# Net airflow that stops thermal exchange through an open door

## Model and conventions

A doorway of width $W$ and height $H$ joins a cleanroom to a warmer space. Both air masses are still far from the door, each has uniform density, and the flow is steady. Bernoulli's law holds along streamlines, mixing between the streams is left out, and a constant discharge coefficient $C_d$ multiplies both flows. The mean temperature is $T$, the difference is $\Delta T\ll T$, and the reduced gravity is $g'=g\,\Delta T/T$. $Q$ is the net volume flow out of the cleanroom, and $I$ is the inflow that remains.

The cool air is denser, so the excess pressure of the cleanroom falls with height $z$:

$$\Delta p(z)=\rho g'(z_n-z).$$

Air leaves below the neutral level $z_n$ and enters above it, with speed $\sqrt{2g'|z-z_n|}$. For a warmer cleanroom, turn the picture upside down.

## Dimensional analysis

The quantities $I, Q, W, H, g'$ contain two dimensions, length and time, and so form three groups: $I/(W\sqrt{g'H^3})$, $Q/(W\sqrt{g'H^3})$ and $W/H$. Each horizontal strip carries a flow proportional to $W$, so $W/H$ drops out. What remains is one curve, $I/Q_c=r(q)$ with $q=Q/Q_c$, where $Q_c\propto C_dW\sqrt{g'H^3}$.

Integrating the speed over the full height, with $z_n=H$, fixes the factor:

$$Q_c=C_dW\int_0^H\sqrt{2g'\zeta}\,d\zeta=\tfrac23C_dW\sqrt{2g'H^3}.$$

With zero net flow, $z_n=H/2$ by symmetry, and each stream carries

$$Q_0=\tfrac13C_dW\sqrt{g'H^3}=\frac{Q_c}{2\sqrt2}.$$

For $s=z_n/H$ between 1/2 and 1,

$$q=s^{3/2}-(1-s)^{3/2},\qquad r=(1-s)^{3/2}.$$

As $s$ rises, $q$ rises and $r$ falls. Inflow stops at $s=1$, that is at $Q=Q_c=2\sqrt2\,Q_0$. A net flow of $Q_0$ is not enough: it leaves an inflow of 0.542 $Q_0$.

## Limits in the net flow

**Weak flow, $q\ll1$.** Put $s=\tfrac12+\delta$. Then $q=3\delta/\sqrt2+O(\delta^3)$, and expanding $r$ gives

$$I=Q_0-\frac Q2+\frac{Q^2}{24Q_0}+\dots$$

To first order, half of the added net flow goes into reducing the inflow and half into increasing the outflow.

**Near closure, $q\to1^-$.** Put $u=1-s$ and $a=\tfrac23(1-q)$. The flow balance becomes $a=u+\tfrac23u^{3/2}+O(u^2)$, so

$$r=u^{3/2}=a^{3/2}-a^2+O(a^{5/2}).$$

The weak-flow series through $q^2$ and the near-closure form through $a^2$ are compared here with the full curve $r(q)$, which in these scaled variables needs no door parameter to be fixed. The series follows the full curve at small $q$ but turns negative before closure, while the near-closure form runs far too low at small $q$ and joins the full curve as $q\to1$. The two expansions meet at $q=$ 0.785, where both lie slightly below the full curve.

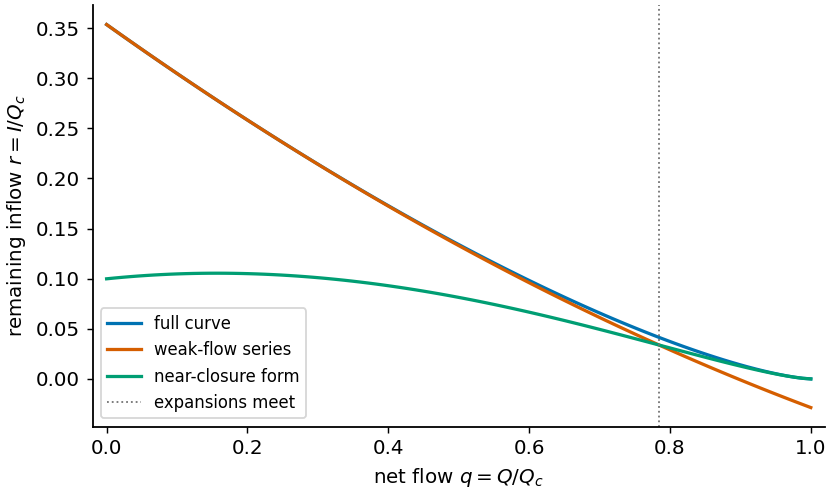

**Strong flow, $q\gg1$.** The neutral level lies above the door and $I=0$. Let $\mu=\Delta p(H/2)/(\rho g'H)=s-\tfrac12$. Now

$$q=(\mu+\tfrac12)^{3/2}-(\mu-\tfrac12)^{3/2}=\tfrac32\mu^{1/2}-\tfrac1{64}\mu^{-3/2}+\dots$$

Inversion gives the pressure of a plain orifice with a buoyancy correction:

$$\Delta p(H/2)=\frac\rho2\left(\frac{Q}{C_dWH}\right)^2\left[1+\frac{27}{256\,q^4}+\dots\right].$$

For weak flow the same pressure variable is $\mu=\sqrt2\,q/3+\sqrt2\,q^3/81+\dots$

## Crossovers

- **Inflow to no inflow:** $q=1$.
- **Linear to quadratic pressure law:** the leading terms $\sqrt2\,q/3$ and $4q^2/9$ meet at $q=3\sqrt2/4=$ 1.06.
- **Weak-flow to near-closure form:** the expansions of $r$, with the corrections shown, meet at $q=$ 0.785. Both give $r=$ 0.0338, while the full curve gives 0.0414.

At fixed $Q$, each other parameter has its own closure value, marked by a star:

| Varied alone | Closure value | $q$ | Orifice correction |
|---|---|---|---|
| $W$ | $W_*=Wq$ | $W_*/W$ | $\tfrac{27}{256}(W/W_*)^4$ |
| $H$ | $H_*=Hq^{2/3}$ | $(H_*/H)^{3/2}$ | $\tfrac{27}{256}(H/H_*)^6$ |
| $\Delta T$ | $\Delta T_*=\Delta T\,q^2$ | $(\Delta T_*/\Delta T)^{1/2}$ | $\tfrac{27}{256}(\Delta T/\Delta T_*)^2$ |

In the closure-value column, $q$ belongs to the starting door. Far below its star, each parameter gives the orifice limit. Far above it, the weak-flow series for $I$ applies. $C_d$ scales like $W$ in $q$.

**Finite density difference.** For ideal gases of equal composition and pressure, $\rho\propto1/T$. The outgoing air has the cleanroom density, so the closure formula needs $g'=g\,\Delta T/T_o$, with $T_o=T+\Delta T/2$ outside a cooler cleanroom. Hence $Q_c$ changes by the factor $1-\Delta T/(4T)$ to first order. For a warmer cleanroom the sign is plus.

## Numbers for an equipment entrance

The entrance is 3 m high and the difference is 5 K. The model assumes $W=$ 2 m, $C_d=$ 0.6, $T=$ 295 K, $g=$ 9.81 m/s² and $\rho=$ 1.2 kg/m³.

| Quantity | Model value |
|---|---|
| $g'$ | 0.166 m/s² |
| $Q_0$ | 0.848 m³/s |
| $Q_c$ | 2.40 m³/s |
| Mean face velocity at closure, $Q_c/(WH)$ | 0.400 m/s |
| Mid-height excess pressure at closure, $\rho g'H/2$ | 0.299 Pa |
| First-order density correction to $Q_c$, in size | 0.424 % |

An assumed net supply of 1.5 m³/s gives $q=$ 0.626, below closure. The full curve leaves an inflow of 0.215 m³/s; the weak-flow series gives 0.208 m³/s. Changing one parameter alone, this supply stops the inflow at $W_*=$ 1.25 m, $H_*=$ 2.19 m or $\Delta T_*=$ 1.96 K.